## Spreading resistance of a striped junction-barrier Schottky cell

A striped junction-barrier Schottky diode has an anode whose metal touches the n-type drift layer in long parallel windows, separated by p-type stripes. In the unipolar forward state current enters through the windows and spreads out below the stripes. The resistance of the layer then exceeds that of a layer contacted over its whole area. The excess, referred to the cell area, is

$$R_s=\frac{\rho p}{\pi}\,\ln\frac{1}{\sin(\pi s/2p)},$$

with pitch $p$, window width $s$ and resistivity $\rho$. The derivation below also gives a bound on the deviation for a layer of finite thickness.

### Premises and conventions

Let $x$ run across the stripes and $y$ downward from the surface into the semiconductor. Nothing depends on the coordinate along the stripes, and the pattern repeats in $x$ with period $p$. One cell is $|x|<p/2$, $0<y<d$.

1. The drift layer has thickness $d$ and a uniform scalar resistivity $\rho$. It obeys Ohm's law, the current is steady, and the stripes inject no holes.
2. The window is $|x|<s/2$ with $0<s<p$. Here $s$ is the width that conducts. The semiconductor side of the window is an equipotential, and the voltage across the Schottky barrier itself is counted separately.
3. The stripes cover $s/2<|x|\le p/2$. They have no depth and pass no current.
4. The plane $y=d$ is an equipotential, formed by a substrate treated as an ideal conductor.

Let $\Phi(x,y)$ be the electric potential at the window minus the electric potential at $(x,y)$. The electric field is then $+\nabla\Phi$, and the current density is

$$\mathbf j=\frac{1}{\rho}\nabla\Phi .$$

Forward current flows downward, so $\Phi$ rises from 0 at the window to a positive value $V$ at $y=d$. Steady current means $\nabla\cdot\mathbf j=0$, hence $\nabla^2\Phi=0$.

The pattern is periodic and symmetric under $x\to-x$. Therefore $\Phi(p/2+t,y)=\Phi(-p/2+t,y)=\Phi(p/2-t,y)$, so the sides $x=\pm p/2$ are mirror planes and no current crosses them. The boundary conditions are

- $\Phi=0$ on the window,
- $\partial\Phi/\partial y=0$ on the stripes,
- $\partial\Phi/\partial x=0$ on the sides,
- $\Phi=V$ on the back plane.

Let $J$ be the total current divided by the total cell area, windows and stripes together:

$$J=\frac1p\int_{-p/2}^{p/2} j_y\,dx .$$

The specific resistance of the layer is $R_{\rm tot}=V/J$, a resistance times an area. The spreading resistance is defined as the limit of $R_{\rm tot}-\rho d$ for a thick layer.

### An auxiliary field in an infinitely deep layer

We first construct a harmonic function $v(x,y)$ on the half-strip $|x|<p/2$, $y>0$ that meets the conditions on the window, the stripes and the sides. Put $z=x+iy$ and

$$\zeta=\sin\frac{\pi z}{p}=\sin\frac{\pi x}{p}\cosh\frac{\pi y}{p}+i\cos\frac{\pi x}{p}\sinh\frac{\pi y}{p}.$$

At fixed $y>0$ the point $\zeta$ runs once along the upper half of an ellipse with semi-axes $\cosh(\pi y/p)$ and $\sinh(\pi y/p)$. Both semi-axes grow with $y$, so the ellipses are nested. They fill the upper half-plane once, and the map is one-to-one. With

$$a=\sin\frac{\pi s}{2p},\qquad 0<a<1,$$

the boundary goes to the real axis as follows:

- the window goes to $-a<\zeta<a$,
- the stripes go to $a<|\zeta|\le1$,
- the sides, where $\zeta=\pm\cosh(\pi y/p)$, go to $|\zeta|\ge1$.

All insulating parts thus lie on $|\zeta|>a$. Now use the same type of map a second time. Define $w=u+iv$, with $|u|<p/2$ and $v>0$, by

$$a\,\sin\frac{\pi w}{p}=\sin\frac{\pi z}{p}.$$

The interval $|\zeta|<a$ corresponds to $v=0$, and the rest of the real axis to $u=\pm p/2$. Since $w$ is an analytic function of $z$, both $u$ and $v$ are harmonic. The function $v$ has the required properties:

- On the window $v=0$.
- On the stripes and sides $u$ is constant along the boundary. By the Cauchy–Riemann equations the normal derivative of $v$ equals, up to sign, the tangential derivative of $u$, so it vanishes.
- At each depth $y>0$ the relation $\partial v/\partial y=\partial u/\partial x$ gives
$$\int_{-p/2}^{p/2}\frac{\partial v}{\partial y}\,dx=u\Big|_{x=-p/2}^{x=p/2}=p .$$

The mean vertical gradient of $v$ is therefore 1. The function $v$ has the dimension of a length, and $\rho J v$ is a voltage distribution that carries the mean current density $J$ into an infinitely deep layer.

The curves of constant $v$ in the $\zeta$ plane are ellipses with foci $\pm a$ and semi-axes $a\cosh(\pi v/p)$ and $a\sinh(\pi v/p)$. The distances of a point on an ellipse from the two foci add up to the major axis, which gives the explicit form

$$\cosh\frac{\pi v}{p}=\frac{|\zeta+a|+|\zeta-a|}{2a}.$$

### The extra length

The identity $|\sin(\pi z/p)|^2=\sinh^2(\pi y/p)+\sin^2(\pi x/p)$, applied to both sides of the defining relation, yields

$$a^2\left[\sinh^2\frac{\pi v}{p}+\sin^2\frac{\pi u}{p}\right]=\sinh^2\frac{\pi y}{p}+\sin^2\frac{\pi x}{p}.$$

As $y\to\infty$ the right side grows without limit, so $v\to\infty$ as well. The squared sines stay bounded, and each squared hyperbolic sine approaches one quarter of the corresponding exponential. Hence $a^2e^{2\pi v/p}/e^{2\pi y/p}\to1$, and

$$v-y\;\to\;\ell,\qquad \ell=\frac p\pi\ln\frac1a .$$

Far below the surface the field is that of uniform flow through a layer that is longer by $\ell$. The corresponding extra voltage is $\rho J\ell$, which suggests $R_s=\rho\ell$. The section on finite thickness proves this.

The length $\ell$ has a second meaning. Let $\bar v(y)$ be the average of $v$ over the cell at depth $y$. Its derivative is the mean gradient, which is 1, so $\bar v(y)=y+\bar v(0)$. Comparison with the limit just found gives $\bar v(0)=\ell$. Since $v$ vanishes on the window, the average comes from the surface below the stripes. There $\zeta$ is real and $\sin(\pi|x|/p)=a\cosh(\pi v/p)$, so

$$\ell=\frac2p\int_{s/2}^{p/2}\frac p\pi\,{\rm arcosh}\!\left(\frac{\sin(\pi x/p)}{a}\right)dx .$$

The extra voltage is thus the cell average of the voltage along the surface.

### Current distribution in the window

Differentiating the defining relation with respect to $z$ gives

$$\frac{dw}{dz}=\frac{\cos(\pi z/p)}{a\cos(\pi w/p)}=\frac{\cos(\pi z/p)}{\sqrt{a^2-\sin^2(\pi z/p)}} .$$

On the window $v=0$ along $x$, so $dw/dz$ is real there and equals $\partial v/\partial y$. For the infinitely deep layer this means

$$j_y(x,0)=J\,\frac{\cos(\pi x/p)}{\sqrt{a^2-\sin^2(\pi x/p)}},\qquad |x|<\frac s2 .$$

The density is $J/a$ at the centre and diverges at the edges as the inverse square root of the distance. This singularity is integrable. The fraction of the current that enters within $|x|<x_0\le s/2$ is

$$f(x_0)=\frac{2u(x_0,0)}{p}=\frac2\pi\arcsin\frac{\sin(\pi x_0/p)}{a},$$

which reaches 1 at $x_0=s/2$.

### Finite thickness

In the actual layer the plane $y=d$ is an equipotential, whereas $v(x,d)$ still varies with $x$. Green's second identity connects the two fields. Both $\Phi$ and $v$ are harmonic in the cell, so

$$\oint\left(\Phi\,\frac{\partial v}{\partial n}-v\,\frac{\partial\Phi}{\partial n}\right)dl=0 .$$

At distance $r$ from a window edge, both functions vary as $r^{1/2}$ and their gradients as $r^{-1/2}$ for fields of finite dissipated power. A small arc around the edge therefore contributes a term proportional to $r$, which vanishes as $r\to0$. On the window both functions are zero. On the stripes and sides both normal derivatives are zero. The back plane remains:

$$V\int_{-p/2}^{p/2}\frac{\partial v}{\partial y}\,dx=\int_{-p/2}^{p/2}v(x,d)\,\frac{\partial\Phi}{\partial y}\,dx .$$

The left side is $Vp$. On the right, $\partial\Phi/\partial y$ has the integral $\rho Jp$.

This derivative is also nowhere negative at $y=d$. To see this, let $\psi=\max(\Phi-V,0)$, which vanishes on the window and on the back plane. Integration by parts gives

$$\int|\nabla\psi|^2\,dx\,dy=\int\nabla\psi\cdot\nabla\Phi\,dx\,dy=\oint\psi\,\frac{\partial\Phi}{\partial n}\,dl-\int\psi\,\nabla^2\Phi\,dx\,dy=0 .$$

So $\psi$ is constant and equals zero. Hence $\Phi\le V$ throughout the cell, and $\Phi$ cannot decrease on approach to the back plane.

It follows that $V/(\rho J)$ is a weighted average of $v(x,d)$ with non-negative weights. If $v_0\le v(x,d)\le v_1$, then

$$\rho v_0\le R_{\rm tot}\le\rho v_1 .$$

To find $v_0$ and $v_1$, write $\theta=\pi x/p$ and $D=\sinh^2(\pi d/p)$. On the back plane

$$({\rm Re}\,\zeta)^2=(D+1)\sin^2\theta,\qquad ({\rm Im}\,\zeta)^2=D\cos^2\theta .$$

A curve of constant $v$ is $({\rm Re}\,\zeta)^2/(a^2+b^2)+({\rm Im}\,\zeta)^2/b^2=1$ with $b=a\sinh(\pi v/p)$, and $v$ is larger outside it. Two choices of $b$ give the bounds.

- For $b^2=D$ the left side is $\frac{D+1}{D+a^2}\sin^2\theta+\cos^2\theta\ge1$. The back plane lies on or outside this curve, so
$$v_0=\frac p\pi\,{\rm arsinh}\!\left(\frac{\sinh(\pi d/p)}{a}\right).$$
- For $a^2+b^2=D+1$ the left side is $\sin^2\theta+\frac{D}{D+1-a^2}\cos^2\theta\le1$. The back plane lies on or inside this curve, so
$$v_1=\frac p\pi\,{\rm arcosh}\!\left(\frac{\cosh(\pi d/p)}{a}\right).$$

Simpler bounds follow from ${\rm arsinh}X\ge\ln 2X$ for $X>0$ and ${\rm arcosh}X\le\ln 2X$ for $X\ge1$:

$$v_0\ge d+\ell+\frac p\pi\ln\left(1-e^{-2\pi d/p}\right),\qquad v_1\le d+\ell+\frac p\pi\ln\left(1+e^{-2\pi d/p}\right).$$

For $0<q<1$ the product $(1-q)(1+q)$ is below 1, so $\ln(1+q)<-\ln(1-q)$. With $q=e^{-2\pi d/p}$ both bounds combine into

$$\left|R_{\rm tot}-\rho d-\frac{\rho p}{\pi}\ln\frac1a\right|\le\Delta,\qquad \Delta=-\frac{\rho p}{\pi}\ln\left(1-e^{-2\pi d/p}\right).$$

As $d/p\to\infty$ the bound $\Delta$ tends to zero. This proves

$$\boxed{R_s=\frac{\rho p}{\pi}\ln\frac{1}{\sin(\pi s/2p)}}\qquad\text{and}\qquad R_{\rm tot}\simeq\rho d+R_s ,$$

where the second relation holds to within $\Delta$. For windows that take half the pitch, $s=p/2$, the bound relative to $R_s$ is:

| $d/p$ | $\Delta/R_s$ |
|---|---|
| 1/2 | 0.13 |
| 1 | 0.0054 |
| 2 | 1.0 × 10⁻⁵ |

A layer at least as thick as the pitch therefore meets the sum rule, at this window fraction, within the relative error of $R_s$ given in the second line.

### Dependence on the layout

At a fixed ratio $s/p$ the logarithm is fixed and $R_s$ is proportional to $p$. Halving both the pitch and the window width halves the spreading resistance, while $\rho d$ stays the same.

For narrow windows, $s\ll p$, the sine may be replaced by its argument:

$$R_s\to\frac{\rho p}{\pi}\ln\frac{2p}{\pi s}.$$

For narrow stripes of width $g=p-s\ll p$ one has $a=\cos(\pi g/2p)$. The expansion $-\ln\cos t= t^2/2+\dots$ gives

$$R_s\to\frac{\pi\rho g^2}{8p}.$$

The spreading resistance then vanishes as the square of the stripe width.

The window fraction $s/p$ is varied in the figure, which shows the full result for $R_s/(\rho p)$ with its two limiting forms; no other parameter enters this ratio. The narrow-window form follows the full curve at small $s/p$ and the narrow-stripe form follows it near $s/p=1$. In between, both lie below the full result.

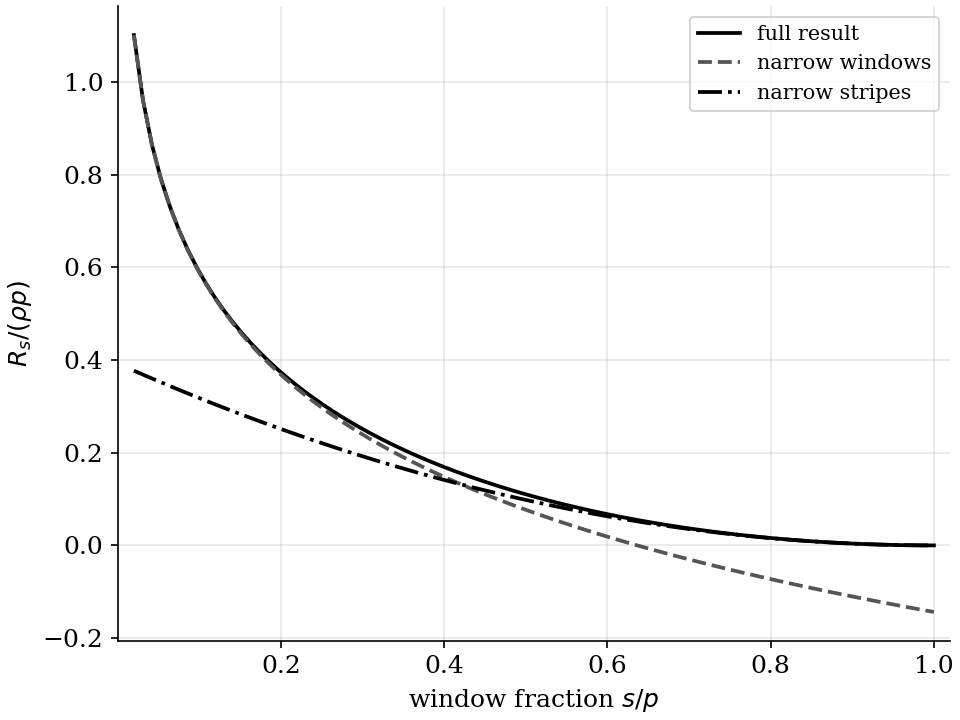

### Numerical illustration: a model GaN cell

Take a GaN cell with $p=$ 3 µm and $s=$ 1.5 µm. The drift layer is a model with an assumed electron density $n=$ 10¹⁶ cm⁻³, an assumed mobility $\mu=$ 1000 cm²/(V s) and an assumed thickness $d=$ 6 µm. The results below belong to this model.

**Resistivity.** With $e$ the elementary charge, $\rho=1/(en\mu)=$ 0.624 Ω cm.

**Spreading resistance.** Here $s/p=1/2$, so $a=\sin(\pi/4)=1/\sqrt2$ and $\ln(1/a)=\tfrac12\ln2=$ 0.347. The extra length is $\ell=$ 0.331 µm, and

$$R_s=\rho\ell=\frac{\rho p\ln2}{2\pi},$$

which equals 0.0207 mΩ cm².

**Total.** The uniform layer contributes $\rho d=$ 0.374 mΩ cm². The sum is $R_{\rm tot}=$ 0.395 mΩ cm², and spreading adds 5.52 % to the resistance of the uniform layer. The thickness is twice the pitch, so the last line of the table bounds the error of the sum: $\Delta=$ 2.1 × 10⁻⁷ mΩ cm².

**Voltage and crowding.** At a mean current density $J=$ 1000 A/cm² the spreading resistance costs $JR_s=$ 20.7 mV. In the infinitely deep layer the middle half of the window, $|x|<s/4$, carries the fraction $f(s/4)=$ 0.364 of the current. This is less than one half, so the outer halves of the window's two sides carry the larger share.